**Spin-orbit factor in transition-state rates of fluorine atoms**

**Statement**

A fluorine atom in its ²P term has two levels: J = 3/2 with four states, and J = 1/2 with two states at an energy D above it. Let the atom react with a partner in a nondegenerate singlet state through a transition state that is one electronic doublet. The thermal rate constant is then

k(T) = f(T) k₁(T), f(T) = 2 / [4 + 2 exp(−D/k_BT)].

Here k₁ is the transition-state rate constant with all electronic degeneracies set to 1 and with the barrier measured from the J = 3/2 level. On heating, f falls from its low-temperature limit 1/2 towards its high-temperature limit 1/3. It adds to the activation energy of k₁ the term

ΔE = −D / [1 + 2 exp(D/k_BT)],

which is negative and lies between 0 and −D/3.

**Premises and conventions**

1. The reaction is F + HCl → HF + Cl, with rate k[F][HCl]. The concentration [F] counts the atoms of both levels.
2. The reactants are in thermal equilibrium at temperature T, including the populations of the two F levels. Other electronic terms of F are left out of the model.
3. HCl is in one nondegenerate singlet electronic state, so its electronic partition function is 1.
4. The transition state has one electronic doublet, of degeneracy 2. Higher electronic states are taken to contribute nothing to the rate.
5. Transition-state theory holds. The barrier E₀ runs from the ground state of F(J = 3/2) + HCl to the lowest state of the transition state, zero-point energies included, and does not depend on T.
6. There is no external magnetic field. Nuclear-spin weights are the same for the reactants and the transition state, and cancel.

The abbreviations are β = 1/(k_BT) and x = βD.

**Proof**

*Step 1: the levels of the atom.* The ²P term has L = 1 and S = 1/2, hence (2L + 1)(2S + 1) = 6 states. With the spin-orbit operator A **L·S**, angular momenta in units of ħ, and **J** = **L** + **S**,

**L·S** = (**J**² − **L**² − **S**²)/2.

Its eigenvalues are [J(J + 1) − 2 − 3/4]/2, which is 1/2 for J = 3/2 and −1 for J = 1/2. The level energies are therefore A/2 and −A, with degeneracies 2J + 1 = 4 and 2. For the p⁵ configuration of fluorine A is negative, so J = 3/2 lies lower and

D = −A − A/2 = −(3/2)·A > 0.

*Step 2: the electronic partition function of the atom.* With the zero of energy at the J = 3/2 level, the sum over the six states is

q_F = 4 + 2e^(−x).

*Step 3: the doublet.* F, H and Cl each have an odd number of electrons, and the sum of three odd numbers is odd. By Kramers' theorem each electronic level of the combined system at fixed nuclei then has even degeneracy in the absence of a magnetic field. The six states of F + HCl thus form three pairs. By premise 4 one pair forms the transition state, so its electronic partition function, counted from its own lowest level, is

q‡ = 2.

*Step 4: the rate constant.* Let Q‡, Q_F and Q_HCl be the partition functions per volume without their electronic factors, with the reaction coordinate removed from Q‡. Let κ be the transmission coefficient. Transition-state theory gives

k = κ (k_BT/h) · [q‡Q‡ / (q_F Q_F Q_HCl)] · e^(−βE₀).

Setting q‡ and q_F to 1 defines

k₁ = κ (k_BT/h) · [Q‡ / (Q_F Q_HCl)] · e^(−βE₀).

Division leaves

f = k/k₁ = q‡/q_F = 2/(4 + 2e^(−x)) = 1/(2 + e^(−x)).

This is the stated factor.

*Step 5: limits and direction.* For T → 0, x → ∞ and e^(−x) → 0, so f → 1/2. For T → ∞, x → 0 and e^(−x) → 1, so f → 1/3. In between,

df/dT = −f² · [D/(k_BT²)] · e^(−x) < 0,

so f falls steadily on heating.

*Step 6: the activation energy.* The activation energy per molecule is defined as

E_a = k_BT² d ln k/dT = −d ln k/dβ,

where the second form follows from dβ/dT = −1/(k_BT²). Since ln k = ln k₁ + ln f, the factor f adds

ΔE = −d ln f/dβ = d ln(2 + e^(−βD))/dβ = −D e^(−x)/(2 + e^(−x)).

Multiplying numerator and denominator by e^x gives

ΔE = −D/(1 + 2e^x),

as stated. ∎

**Meaning of the two expressions**

The equilibrium fraction of F atoms in the upper level is

p = 2e^(−x)/(4 + 2e^(−x)) = e^(−x)/(2 + e^(−x)).

Comparison with steps 4 and 6 gives

f = (1 − p)/2 and ΔE = −pD.

The correction to the activation energy is thus minus the mean electronic energy of the atoms. Heating raises this mean energy of the reactants, while the single doublet of the transition state has no electronic energy above its own lowest level. As p runs from 0 to 1/3, ΔE runs from 0 to −D/3.

The factor can also be split by level if the motion is electronically adiabatic. The order of the three pairs in energy is then kept during the approach. The lowest pair, which forms the transition state, comes from J = 3/2, and the highest pair comes from J = 1/2. Atoms in the upper level then do not react, and those in the lower level have the rate constant

k(3/2) = k/(1 − p) = k₁/2.

The 1/2 is the share of the four J = 3/2 states that belongs to the reactive pair. The remaining factor 1 − p is the share of atoms in that level.

**Barriers calculated without spin-orbit coupling**

The energy E₀ in k₁ starts at J = 3/2. A calculation without spin-orbit coupling places all six atomic states at one energy, their weighted mean, because the trace of **L·S** is zero:

4 × 1/2 + 2 × (−1) = 0.

This mean lies (4 × 0 + 2 × D)/6 = D/3 above the J = 3/2 level. Suppose that spin-orbit coupling leaves the energy of the transition state, its partition function Q‡ and κ unchanged. A barrier E_s from the calculation without coupling then has to be raised:

E₀ = E_s + D/3.

Without coupling the electronic factor is 2/6 = 1/3. The ratio of the rate constants with and without coupling is therefore

R = 3f e^(−x/3) = 3e^(−x/3)/(2 + e^(−x)).

Its logarithmic derivative is

d ln R/dx = −1/3 + e^(−x)/(2 + e^(−x)) = p − 1/3.

For x > 0 this is negative, since p < 1/3 there. With R = 1 at x = 0 it follows that R < 1 for every D > 0 at finite temperature. Under these premises the coupling lowers the rate constant, although f itself is larger than 1/3: the rise of the barrier by D/3 outweighs the gain in f.

**Illustration: F + HCl at 1000 K**

The model takes an assumed splitting D = 50 meV. The numbers below are results of this model.

- Reduced splitting: x = D/(k_BT) = 0.580, hence e^(−x) = 0.560.
- Spin-orbit factor: f = 1/(2 + e^(−x)) = 0.391.
- Fraction of atoms in the upper level: p = 0.219.
- Term added to the activation energy: ΔE = −pD = −10.9 meV, or −1.05 kJ/mol.
- Ratio to the rate constant without spin-orbit coupling, with the barrier raised by D/3: R = 0.966.

Using the low-temperature value 1/2 in place of f would multiply the rate constant by 1.28. Using a barrier E_s in k₁ without the correction D/3 would multiply it by e^(x/3) = 1.21.

How far does heating take the spin-orbit factor from 1/2 towards 1/3? The plot shows f(T) for the assumed splitting D = 50 meV, together with the two limits. The factor first stays close to 1/2, then falls, steeply at first and more slowly later, and at the highest temperature shown it is still visibly above 1/3.

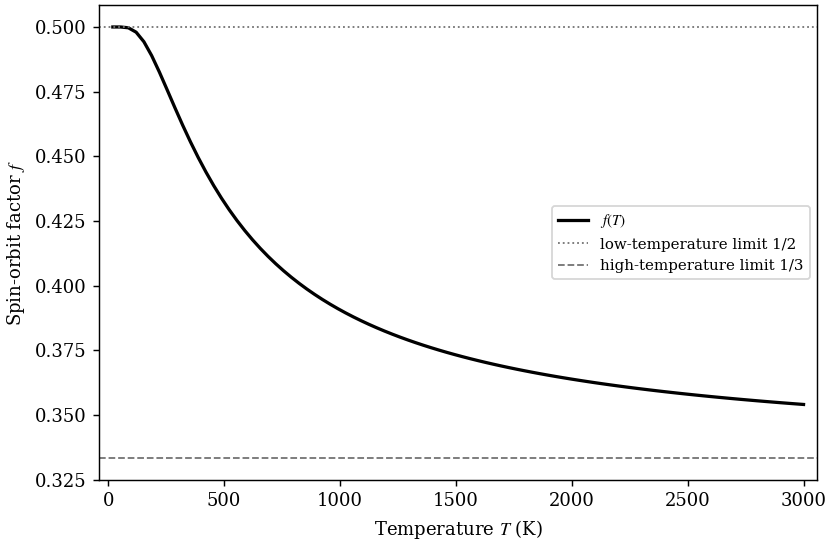

